\section*{Effort trade-off in an asymmetric NAND2 gate}

A two-input NAND gate (NAND2) pulls its output down through two n-channel transistors in series and up through two p-channel transistors in parallel. The series pair can be sized unequally, so that one input loads its driver less than the other. The problems below find what the favoured input gains, what the other input pays, and which sizes remain when widths come in whole fins. At each prompt marked \textbf{Predict}, write down an answer before reading on.

All results rest on the following switch model.
\begin{itemize}
\item A width $w$ is a pure number, the multiple of a unit width. A conducting n-channel transistor has resistance $R/w$ and a conducting p-channel transistor has resistance $\mu R/w$, with $\mu>0$. A transistor that is off carries no current.
\item A transistor of either type has gate capacitance $Cw$. A drain on the output node adds $\gamma Cw$ to that node, with $\gamma>0$. Wires and the node between the series transistors have no capacitance.
\item The delay of a stage is the resistance of its conducting path times the total capacitance on its output node. Any constant factor set by the switching threshold is absorbed in $R$, and the delays of successive stages add.
\item One NAND2 input switches at a time while the other is held high.
\end{itemize}
A gate is called \emph{matched, with strength $k$}, when its pull-up and pull-down paths both have resistance $R/k$. Problems 1 to 7 concern matched gates.

\subsection*{Problem 1. The inverter as the yardstick}

A matched gate of strength $k$ has input capacitance $C_{\mathrm{in}}$, carries its own drain capacitance $C_{\mathrm{out}}$ and drives a load $C_L$. Write its delay as $t=\tau(gh+p)$, where $h=C_L/C_{\mathrm{in}}$, and choose the time unit $\tau$ so that an inverter has $g=1$.

\textbf{Predict.} Does the logical effort $g$ change when every width in the gate is doubled?

\textbf{Solution.} A matched inverter has n-channel width $k$ and p-channel width $\mu k$. Its input capacitance is $(1+\mu)kC$, and the product of this with its resistance $R/k$ is independent of $k$:
\begin{equation}
\tau=(1+\mu)RC .
\label{eq:tau}
\end{equation}
The delay of any matched gate is $t=(R/k)(C_L+C_{\mathrm{out}})$. Dividing by $\tau$ and comparing with $gh+p$ gives
\begin{equation}
g=\frac{C_{\mathrm{in}}}{(1+\mu)kC},\qquad
p=\frac{C_{\mathrm{out}}}{(1+\mu)kC}.
\label{eq:def}
\end{equation}
The logical effort is thus the input capacitance of the gate divided by that of an inverter of equal strength. The inverter itself has $g=1$ and parasitic delay $p=\gamma$. Doubling every width doubles both $C_{\mathrm{in}}$ and $k$, so $g$ stays the same.

\subsection*{Problem 2. Sharing the pull-down resistance}

Call the inputs $a$ and $b$. Give the n-channel transistor of $a$ the fraction $1-s$ of the pull-down resistance $R/k$, and give that of $b$ the fraction $s$, with $0<s<1$. Find all four widths and the logical effort of each input.

\textbf{Predict.} To favour input $a$, should its transistor take the larger or the smaller share of the resistance?

\textbf{Solution.} The conditions $R/w_a=(1-s)R/k$ and $R/w_b=sR/k$ fix the two n-channel widths. When one input falls while the other stays high, a single p-channel transistor conducts, so each must have resistance $R/k$ by itself. Hence
\begin{equation}
w_a=\frac{k}{1-s},\qquad w_b=\frac{k}{s},\qquad w_p=\mu k .
\label{eq:widths}
\end{equation}
Each input is connected to one transistor of each type, so the input capacitances are $C_a=C(w_a+w_p)$ and $C_b=C(w_b+w_p)$. In Eq.~\eqref{eq:def} the strength cancels and leaves
\begin{equation}
g_a=\frac{1/(1-s)+\mu}{1+\mu},\qquad
g_b=\frac{1/s+\mu}{1+\mu}.
\label{eq:efforts}
\end{equation}
At $s=1/2$ the gate is symmetric, and both efforts equal
\begin{equation}
g_0=\frac{2+\mu}{1+\mu}.
\label{eq:sym}
\end{equation}
For $s<1/2$ we have $g_a<g_0<g_b$. The favoured input takes the \emph{larger} share of the resistance, because a more resistive transistor is narrower and has less gate capacitance.

\subsection*{Problem 3. The floor and the price}

Find the greatest lower bound of $g_a$. Then eliminate $s$ between the two efforts, and compare what $b$ loses with what $a$ gains relative to the symmetric gate.

\textbf{Predict.} Can a sufficiently wide transistor on $b$ make input $a$ easier to drive than an inverter of the same strength?

\textbf{Solution.} Introduce the width ratio $x=w_a/w_b=s/(1-s)$, which rises with $s$ and equals 1 for the symmetric gate. Since $1/(1-s)=1+x$ and $1/s=1+1/x$, Eq.~\eqref{eq:efforts} becomes
\begin{equation}
g_a=1+\frac{x}{1+\mu},\qquad
g_b=1+\frac{1}{(1+\mu)x}.
\label{eq:x}
\end{equation}
Because $x>0$, the effort $g_a$ exceeds the inverter value 1 for every finite pair of widths, and it tends to 1 as $s\to0$. The reason is visible in Eq.~\eqref{eq:widths}: transistor $b$ uses part of the allowed resistance, so transistor $a$ must be wider than the inverter's n-channel transistor, while the p-channel widths are the same.

Multiplying the two excesses over 1 removes $x$:
\begin{equation}
(g_a-1)(g_b-1)=\frac{1}{(1+\mu)^2}.
\label{eq:hyperbola}
\end{equation}
The possible pairs of efforts lie on a hyperbola. Halving the excess of one input doubles the excess of the other, and $g_b$ diverges as $g_a$ approaches its floor.

Relative to the symmetric gate, the gain and the loss are
\begin{equation}
g_0-g_a=\frac{1-x}{1+\mu},\qquad
g_b-g_0=\frac{1-x}{(1+\mu)x}.
\label{eq:gain}
\end{equation}
Input $b$ therefore loses $1/x$ times what input $a$ gains: twice as much at $s=1/3$ and four times as much at $s=1/5$. The fractional gain $(g_0-g_a)/g_0=(1-x)/(2+\mu)$ stays below $1/(2+\mu)$.

\subsection*{Problem 4. The least total effort}

Minimise $g_a+g_b$ over $s$. Then minimise the weighted sum $\alpha g_a+\beta g_b$ for positive weights $\alpha$ and $\beta$.

\textbf{Predict.} If the effort of $a$ counts nine times as much as that of $b$, is the best width ratio $w_b/w_a$ equal to nine?

\textbf{Solution.} Add the two efforts of Eq.~\eqref{eq:efforts} and use
\begin{equation}
\frac{1}{1-s}+\frac{1}{s}=\frac{1}{s(1-s)}=4+\frac{(1-2s)^2}{s(1-s)} .
\end{equation}
The result is
\begin{equation}
g_a+g_b=2g_0+\frac{(1-2s)^2}{(1+\mu)\,s(1-s)} .
\label{eq:sum}
\end{equation}
The last term vanishes at $s=1/2$ and is positive elsewhere, so the symmetric gate has the least sum, whatever the value of $\mu$. The total width of the four transistors is $(1+\mu)k(g_a+g_b)$, so the symmetric gate also has the least total width at a given strength.

For the weighted sum, Eq.~\eqref{eq:x} gives
\begin{equation}
\frac{d}{dx}\left(\alpha g_a+\beta g_b\right)=\frac{\alpha-\beta/x^2}{1+\mu}.
\label{eq:slope}
\end{equation}
This slope changes sign once, from negative to positive, so the minimum lies at
\begin{equation}
x=\sqrt{\frac{\beta}{\alpha}},\qquad
s=\frac{\sqrt{\beta}}{\sqrt{\alpha}+\sqrt{\beta}} .
\label{eq:weighted}
\end{equation}
Weights in the ratio nine to one call for $w_b/w_a=3$, or $s=1/4$. The best width ratio is the square root of the ratio of the weights.

\subsection*{Problem 5. From efforts to path delays}

Place transistor $a$ next to the output and transistor $b$ next to ground. An inverter of strength $m$ drives input $a$ of one gate. An inverter of strength $m_e$ drives the $b$ inputs of $N$ identical gates, each loaded by $C_L$. Find the delays $t_a$ and $t_b$ from each driver's input to the NAND2 output. Then, with $k$ fixed and $0<x\le1$, minimise $t_a$ subject to a deadline $t_b\le T$. Take $B=Nk/m_e$ to exceed $\gamma$, and suppose that the symmetric gate meets the deadline.

\textbf{Predict.} Does narrowing transistor $a$ shorten $t_a$ in one way or in two?

\textbf{Solution.} The output node carries the drains of transistor $a$ and of both p-channel transistors, so $C_{\mathrm{out}}=\gamma C(w_a+2\mu k)$ and
\begin{equation}
p=\gamma\left(g_a+\frac{\mu}{1+\mu}\right).
\label{eq:p}
\end{equation}
In units of $\tau$, the NAND2 stage takes $\ell+p$, where $\ell=C_L/[(1+\mu)kC]$. The driver of $a$ takes $kg_a/m+\gamma$, and the driver of $b$ takes $Bg_b+\gamma$. Adding the stages gives
\begin{equation}
\frac{t_a}{\tau}=\left(\frac{k}{m}+\gamma\right)g_a+D_0,\qquad
\frac{t_b}{\tau}=Bg_b+\gamma g_a+D_0,
\label{eq:paths}
\end{equation}
where the part independent of $s$ is
\begin{equation}
D_0=\ell+\gamma\,\frac{1+2\mu}{1+\mu}.
\label{eq:D0}
\end{equation}
Narrowing transistor $a$ helps in two ways: it unloads the driver, through the term $k/m$, and it unloads the output, through the term $\gamma$.

\textbf{Predict.} With continuous widths, does the best gate finish ahead of the deadline or just on it?

The delay $t_a$ rises with $x$. The delay $t_b$ contains a weighted sum with $\alpha=\gamma$ and $\beta=B$. Since $B>\gamma$, Eq.~\eqref{eq:slope} shows that $t_b$ falls with $x$ throughout $0<x\le1$, and it diverges as $x\to0$. The best gate therefore has the smallest permitted $x$, at which $t_b=T$. Inserting Eq.~\eqref{eq:x} turns this condition into
\begin{equation}
\gamma x+\frac{B}{x}=Q,\qquad
Q=(1+\mu)\left(\frac{T}{\tau}-D_0-B-\gamma\right).
\label{eq:Q}
\end{equation}
The symmetric gate meets the deadline, so $Q\ge\gamma+B$ and a root lies in $0<x\le1$. The product of the two roots is $B/\gamma>1$, so the one required is the smaller:
\begin{equation}
x_T=\frac{Q-\sqrt{Q^2-4\gamma B}}{2\gamma}.
\label{eq:xT}
\end{equation}
Gates with $x_T\le x\le1$ meet the deadline, and gates with $x<x_T$ miss it.

\subsection*{Problem 6. Whole fins}

In a FinFET cell, take one fin as the unit width, so that the widths are positive integers $n_a$, $n_b$ and $n_p$. Assume that n-channel and p-channel fins have equal resistance, $\mu=1$. Find all matched cells with $n_p=k$ and $n_a\le n_b$.

\textbf{Predict.} At fixed $k$, can $g_a$ still come arbitrarily close to 1?

\textbf{Solution.} Matching requires $1/n_a+1/n_b=1/k$, so both counts exceed $k$. Multiply by $kn_an_b$, collect the terms on one side and add $k^2$ to both sides:
\begin{equation}
(n_a-k)(n_b-k)=k^2 .
\label{eq:divisor}
\end{equation}
This is the hyperbola of Eq.~\eqref{eq:hyperbola} restricted to integers. The number $j=n_a-k$ must divide $k^2$, and $n_a\le n_b$ means $j\le k$. Each such divisor gives one cell:
\begin{equation}
n_a=k+j,\qquad n_b=k+\frac{k^2}{j},\qquad
s=\frac{n_a}{n_a+n_b}=\frac{j}{k+j}.
\label{eq:cells}
\end{equation}
Its width ratio is $x=j/k$, and Eq.~\eqref{eq:x} gives
\begin{equation}
g_a=1+\frac{j}{2k},\qquad g_b=1+\frac{k}{2j}.
\label{eq:finefforts}
\end{equation}
The least effort occurs at $j=1$. Whole fins thus raise the floor from 1 to $1+1/(2k)$, and reaching it takes $n_b=k(k+1)$ fins. For $k=1$ the sole divisor is $j=1=k$, so the smallest matched cell is symmetric.

\subsection*{Problem 7. The scan-enable gate}

A scan multiplexer passes the data signal $D$ when the scan enable $E$ is low and the scan input $S$ when $E$ is high. Three NAND2 gates realise it as
\begin{equation}
Y=\mathrm{NAND}\left(\mathrm{NAND}(D,\overline{E}),\,\mathrm{NAND}(S,E)\right).
\end{equation}
Size the gate $\mathrm{NAND}(D,\overline{E})$, with $D$ on input $a$ and $\overline{E}$ on input $b$. While data pass, $\overline{E}$ is held high and the delay is $t_a$. A change of mode with $D$ high takes $t_b$.

For a model FinFET process, assume $R=20$~k$\Omega$ and $C=0.05$~fF for one fin, with $\gamma=1$ and $\mu=1$. The delays below belong to this model. The design conditions are $k=4$, $m=2$ and $C_L=0.8$~fF. One enable driver of strength $m_e=8$ serves $N=16$ gates, and the deadline is $T=50$~ps. Among the matched cells of this strength $k$, find the one with the shortest data delay that meets the deadline.

\textbf{Predict.} Will it be the cell with the least $g_a$, the cell with the least $g_a+g_b$, or neither?

\textbf{Solution.} Equations~\eqref{eq:tau} and \eqref{eq:D0} give $\tau=2$~ps and $D_0=3.50$, and $B=8$ exceeds $\gamma$. The divisors of $k^2$ that do not exceed $k$ are 4, 2 and 1. Equations~\eqref{eq:cells}, \eqref{eq:finefforts} and \eqref{eq:paths} then give three cells.

\begin{center}
\begin{tabular}{ccccccccc}
\hline
$j$ & $n_a$ & $n_b$ & $s$ & $g_a$ & $g_b$ & $g_a+g_b$ & $t_a$ (ps) & $t_b$ (ps)\\
\hline
4 & 8 & 8 & $1/2$ & 1.500 & 1.500 & 3.000 & 16.00 & 34.00\\
2 & 6 & 12 & $1/3$ & 1.250 & 2.000 & 3.250 & 14.50 & 41.50\\
1 & 5 & 20 & $1/5$ & 1.125 & 3.000 & 4.125 & 13.75 & 57.25\\
\hline
\end{tabular}
\end{center}

The symmetric cell meets the deadline, so Eq.~\eqref{eq:xT} applies. With $Q=25$ it gives $x_T=0.324$, or $s=0.245$. Continuous widths would then be $w_a=5.30$ and $w_b=16.3$, with a data delay of 13.97~ps.

With whole fins the deadline requires $j\ge kx_T=1.30$. The nearest divisor, $j=1$, lies below this bound, and the table confirms that its cell is late. Rounding must go upward to $j=2$. The answer is neither of the two extremes: it is $(n_a,n_b,n_p)=(6,12,4)$, with $s=1/3$.

The plot below shows both delays of Eq.~\eqref{eq:paths} against the width ratio $x$ for matched gates with $k=4$ and the drivers and load given above, with the three whole-fin cells marked at $x=j/k$. As $x$ falls from 1, the data delay $t_a$ shrinks only slightly, while the enable delay $t_b$ climbs ever more steeply and crosses the deadline of 50~ps at $x_T=0.324$. The cell with $j=1$ lies to the left of this crossing, so $j=2$ gives the most asymmetric cell that is on time.

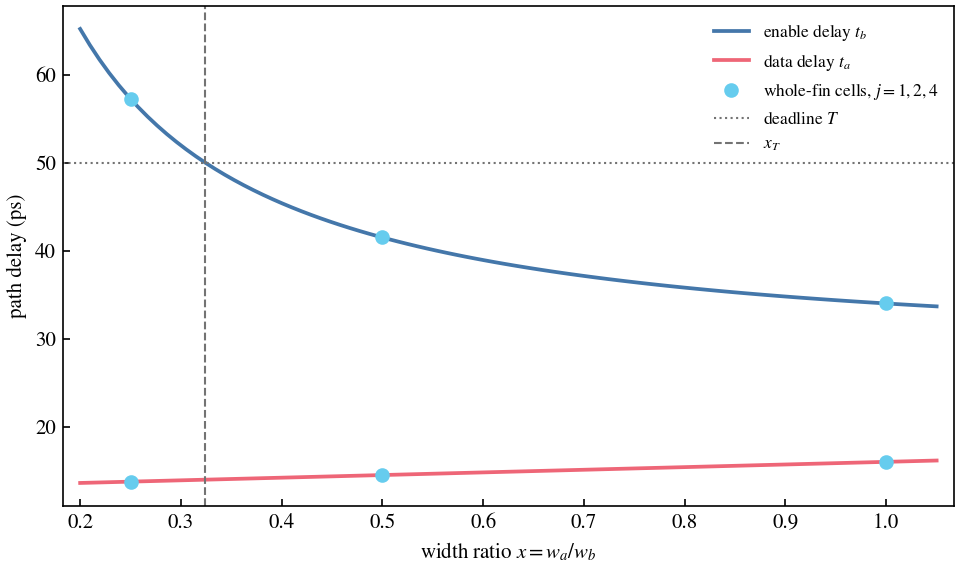

Compared with the symmetric cell, this choice shortens the data delay by 1.50~ps, or 9.4\%. That is 74\% of the saving available with continuous widths. The enable delay grows by 7.50~ps, and the fin total $2k(g_a+g_b)$ grows from 24 to 26.

\subsection*{Problem 8. The scan-enable gate without matching}

Keep the drivers, load and deadline of Problem 7 and keep $n_p=k$, but drop the matching condition. Round the continuous widths down to $n_a=5$ and $n_b=16$. Find the delays on the slower output edge.

\textbf{Predict.} Does the weaker pull-down cancel the benefit of having one fin fewer on input $a$ than the matched choice?

\textbf{Solution.} The pull-down resistance $R_\downarrow=R(1/n_a+1/n_b)$ exceeds the pull-up resistance $R/k$ by 5.0\%, so the falling output is the slower edge. Equation~\eqref{eq:paths} was derived for matched gates, so we return to resistance times capacitance. The NAND2 stage takes
\begin{equation}
t_\downarrow=R_\downarrow\left[C_L+\gamma C(n_a+2k)\right].
\end{equation}
Adding the driver delays gives
\begin{equation}
t_a=RC\left(\frac{n_a+k}{m}+2\gamma\right)+t_\downarrow,\qquad
t_b=RC\left(\frac{N(n_b+k)}{m_e}+2\gamma\right)+t_\downarrow .
\end{equation}
The values are $t_a=14.11$~ps and $t_b=49.61$~ps. This cell meets the deadline, and its smaller capacitances outweigh its weaker pull-down on the data path.

At $k=4$, with the drivers and load of Problem 7, the matched cell with the shortest data delay that meets the deadline is $(6,12,4)$, with $g_a=1.25$ and $g_b=2$. When the 5.0\% mismatch is allowed, the $(5,16,4)$ cell shortens the data delay by a further 0.39~ps and uses 29 fins in place of 26.